## Three-beam image of equal lines and spaces

### Problem

A KrF projection lens works at the vacuum wavelength $\lambda=$ 248 nm with image-side numerical aperture $\mathrm{NA}=$ 0.80. It images a binary mask of equal opaque lines and clear spaces, whose pitch at the scale of the image is $p=$ 400 nm. One plane wave illuminates the mask along the optical axis.

The following premises define the model.

- The mask is thin: its amplitude transmission is 1 in the spaces and 0 in the lines.
- The field is a scalar. The pupil transmits each order inside the aperture with factor 1 and blocks each order outside it.
- The image space has refractive index 1, and there are no aberrations. Defocus enters through propagation in the image space.
- Intensity $I$ is normalised to the image of a fully clear mask.
- The resist follows a constant-threshold model: it is exposed where the product of dose $D$ and intensity $I$ is at least a fixed value $D_\mathrm{th}$. The nominal dose $D_0$ places the edge of the exposed region at the nominal mask edge in focus.

Find

1. the diffraction orders that form the image;
2. the image intensity in focus, with its values at the centres of space and line;
3. the intensity, the log-slope and the normalised image log-slope (NILS) at the nominal edge;
4. the width of the exposed space when the dose is raised by the fraction $\delta=$ 0.10;
5. the NILS at a defocus of $z=$ 100 nm, and the defocus at which the centre of the line reaches the exposure threshold at nominal dose.

### Solution

**Coordinates and conventions.** Let $x$ run across the lines, measured at the scale of the image, with $x=0$ at the centre of a clear space. That space covers $|x|<p/4$, and the neighbouring line is centred at $x=p/2$. The nominal width of both space and line is

$$w_0=\frac p2 = 200\ \mathrm{nm}.$$

Fields carry the time factor $e^{-i\omega t}$, and $z$ is the distance from the focal plane along the direction of propagation.

**1. Orders in the pupil.** The mask transmission is periodic and even, so it has the Fourier series

$$t(x)=\sum_m c_m e^{2\pi i m x/p},\qquad c_m=\frac1p\int_{-p/4}^{p/4}\cos\frac{2\pi m x}{p}\,dx .$$

The integral gives

$$c_0=\frac12,\qquad c_m=\frac{\sin(m\pi/2)}{m\pi}\quad(m\neq0).$$

Hence $c_{\pm1}=1/\pi$, and the nonzero even orders vanish.

Order $m$ has the transverse wavenumber $2\pi m/p$. In the image space the total wavenumber is $2\pi/\lambda$, so a propagating order travels at an angle $\theta_m$ to the axis with

$$\sin\theta_m=\frac{m\lambda}{p}.$$

The pupil passes the order if $|m|\lambda/p\le\mathrm{NA}$. For the first order,

$$\frac{\lambda}{p}=\frac{248\ \mathrm{nm}}{400\ \mathrm{nm}}=0.620,$$

which is below the numerical aperture. For the second order the ratio is $2\lambda/p=$ 1.24, which is above it. Higher orders lie still farther out. The image is therefore formed by three beams, $m=0$ and $m=\pm1$.

Because the second orders have zero amplitude, the same three-beam image results for every pitch in the interval

$$\frac{\lambda}{\mathrm{NA}}\le p<\frac{3\lambda}{\mathrm{NA}} .$$

Here the interval runs from 310 nm to 930 nm, and the given pitch lies inside it.

**2. Intensity in focus.** The three transmitted amplitudes add to

$$A(x)=c_0+c_1\left(e^{2\pi i x/p}+e^{-2\pi i x/p}\right)=\frac12+\frac2\pi\cos\frac{2\pi x}{p}.$$

A fully clear mask has $c_0=1$ and no other order, so its image amplitude is 1 and the normalisation is already correct. The intensity is

$$\boxed{I(x)=\left[\frac12+\frac2\pi\cos\frac{2\pi x}{p}\right]^2}$$

At the centre of the space, where the cosine is 1,

$$I(0)=\left(\frac12+\frac2\pi\right)^2=1.29.$$

At the centre of the line, where the cosine is $-1$,

$$I(p/2)=\left(\frac12-\frac2\pi\right)^2=0.0187.$$

The line centre is not the darkest point. The amplitude there is negative, since $2/\pi>1/2$, while at the mask edge it is positive. It therefore passes through zero between the two, at

$$x_\mathrm{dark}=\frac{p}{2\pi}\arccos\left(-\frac\pi4\right)=157.5\ \mathrm{nm}.$$

The intensity vanishes at this point and at its mirror image about the line centre. Between these two zeros lies a weak maximum at the line centre. Since the minimum intensity is zero, the contrast $(I_\mathrm{max}-I_\mathrm{min})/(I_\mathrm{max}+I_\mathrm{min})$ equals 1.

The mean intensity over a period provides a check. The cross term averages to zero and the squared cosine averages to $1/2$, so

$$\langle I\rangle=\frac14+\frac{2}{\pi^2}=0.453.$$

This equals $c_0^2+c_1^2+c_{-1}^2$, as Parseval's theorem requires.

**3. Edge intensity and log-slope.** At the nominal edge $x=p/4$ the cosine is zero. The amplitude is $1/2$, and

$$I(p/4)=\frac14 .$$

Differentiating the amplitude gives

$$\frac{dA}{dx}=-\frac4p\sin\frac{2\pi x}{p},$$

which is $-4/p$ at the edge. Since $I=A^2$,

$$\left.\frac{d\ln I}{dx}\right|_{p/4}=\frac{2}{A}\frac{dA}{dx}=2\cdot2\cdot\left(-\frac4p\right)=-\frac{16}{p}.$$

For the given pitch its magnitude is

$$\frac{16}{400\ \mathrm{nm}}=0.0400\ \mathrm{nm}^{-1}.$$

The NILS is this magnitude multiplied by the nominal feature width:

$$\boxed{\mathrm{NILS}=w_0\left|\frac{d\ln I}{dx}\right|_{p/4}=\frac p2\cdot\frac{16}{p}=8}$$

The pitch cancels. Within the three-beam interval found above, a change of pitch stretches the image in proportion to the feature and leaves the NILS unchanged.

**4. Effect of dose.** At nominal dose the exposed edge lies at $x=p/4$, so $D_\mathrm{th}=D_0/4$. With dose $D=(1+\delta)D_0$ the edge moves to $x_\mathrm{e}$, where

$$(1+\delta)\,I(x_\mathrm{e})=\frac14 .$$

The edge belongs to the bright region around $x=0$, so the positive root of the intensity applies:

$$\frac12+\frac2\pi\cos\frac{2\pi x_\mathrm{e}}{p}=\frac{1}{2\sqrt{1+\delta}} .$$

Solving for $x_\mathrm{e}$ gives the exposed width $w=2x_\mathrm{e}$:

$$w=\frac p\pi\arccos\left[\frac\pi4\left(\frac1{\sqrt{1+\delta}}-1\right)\right].$$

With $\delta=$ 0.10 and $p=$ 400 nm,

$$w=204.7\ \mathrm{nm},\qquad w-w_0=4.65\ \mathrm{nm}.$$

The weak maximum at the line centre must also be compared with the threshold. There $(1+\delta)I(p/2)=$ 0.0205, which is less than $1/4$. The line centre stays unexposed.

The NILS gives the first-order result directly. Keeping $D\,I(x_\mathrm{e})$ constant for a small dose change requires

$$\frac{dD}{D}+\frac{d\ln I}{dx}\,dx_\mathrm{e}=0 .$$

Both edges of the space move outward, so $dw=2\,dx_\mathrm{e}$ and

$$\frac{dw}{w_0}=\frac{2}{\mathrm{NILS}}\frac{dD}{D}=\frac14\frac{dD}{D}.$$

For the given dose change the linear estimate is

$$\Delta w_\mathrm{lin}=\frac{p\,\delta}{8}=5\ \mathrm{nm}.$$

It exceeds the result of the full formula.

**5. Effect of defocus.** The axial wavenumber is $2\pi/\lambda$ for the zeroth order and $(2\pi/\lambda)\cos\theta_1$ for each first order. At distance $z$ from focus the first orders have therefore accumulated less propagation phase than the zeroth order, by

$$\phi=\frac{2\pi z}{\lambda}\left(1-\cos\theta_1\right),\qquad \cos\theta_1=\sqrt{1-\frac{\lambda^2}{p^2}} .$$

Apart from a common phase factor, the amplitude becomes

$$A(x,z)=\frac12+\frac2\pi e^{-i\phi}\cos\frac{2\pi x}{p}.$$

Its squared modulus is

$$I(x,z)=\frac14+\frac2\pi\cos\phi\,\cos\frac{2\pi x}{p}+\frac4{\pi^2}\cos^2\frac{2\pi x}{p}.$$

At $x=p/4$ the intensity is still $1/4$, whatever the defocus. The slope there comes from the middle term and equals $-(4/p)\cos\phi$. Hence

$$\mathrm{NILS}(z)=8\,|\cos\phi| .$$

For the given data, $\cos\theta_1=$ 0.785. At $z=$ 100 nm,

$$\phi=\frac{2\pi\,(100\ \mathrm{nm})}{248\ \mathrm{nm}}\,(1-0.785)=0.546\ \mathrm{rad},$$

and the normalised image log-slope is

$$\mathrm{NILS}=8\cos\phi=6.84.$$

The line centre reaches the nominal threshold when $I(p/2,z)=1/4$, that is, when

$$-\frac2\pi\cos\phi+\frac4{\pi^2}=0,\qquad \cos\phi=\frac2\pi .$$

The smallest positive defocus that satisfies this condition is

$$z_\mathrm{c}=\frac{\lambda\arccos(2/\pi)}{2\pi(1-\cos\theta_1)}=161\ \mathrm{nm}.$$

The given defocus is smaller than $z_\mathrm{c}$, so the line centre remains unexposed there. At $z_\mathrm{c}$ the NILS is $16/\pi=$ 5.09. Just beyond $z_\mathrm{c}$ the intensity at the line centre exceeds $1/4$, and an unwanted exposed strip opens inside the line although the intensity at the nominal edges has not changed.

How does defocus bring the centre of the line up to the exposure threshold? The plot shows $I(x,z)$ over one period for $p=$ 400 nm and $\lambda=$ 248 nm, in focus, at $z=$ 100 nm and at $z_\mathrm{c}$, with the threshold at nominal dose. All three curves cross at the nominal edges, while the intensity at the line centre rises with defocus until it touches the threshold at $z_\mathrm{c}$.

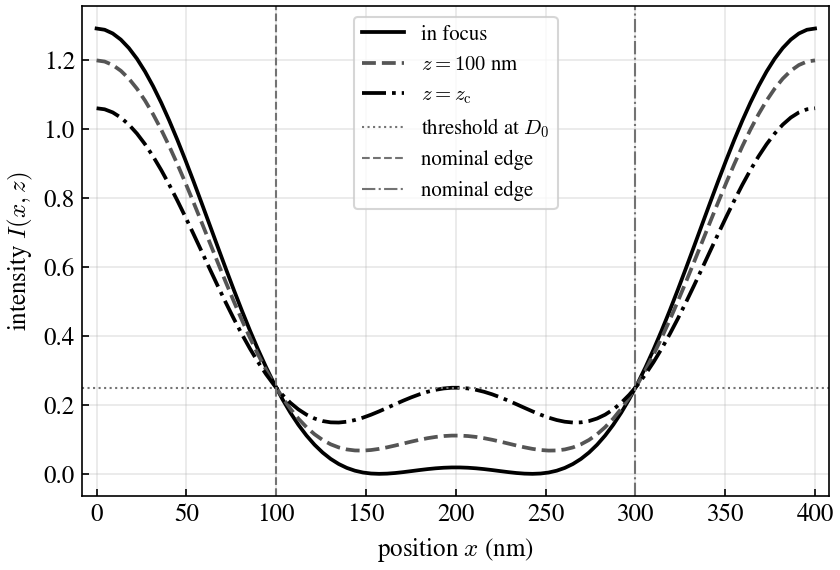

### Results

| Quantity | Value |
|---|---|
| Orders forming the image | $0,\ \pm1$ |
| Intensity at the nominal edge | $1/4$ |
| Log-slope magnitude at the edge, in focus | 0.0400 nm⁻¹ |
| NILS in focus | 8 |
| Exposed width at the raised dose | 204.7 nm |
| NILS at the given defocus | 6.84 |
| Defocus at which the line centre reaches threshold | 161 nm |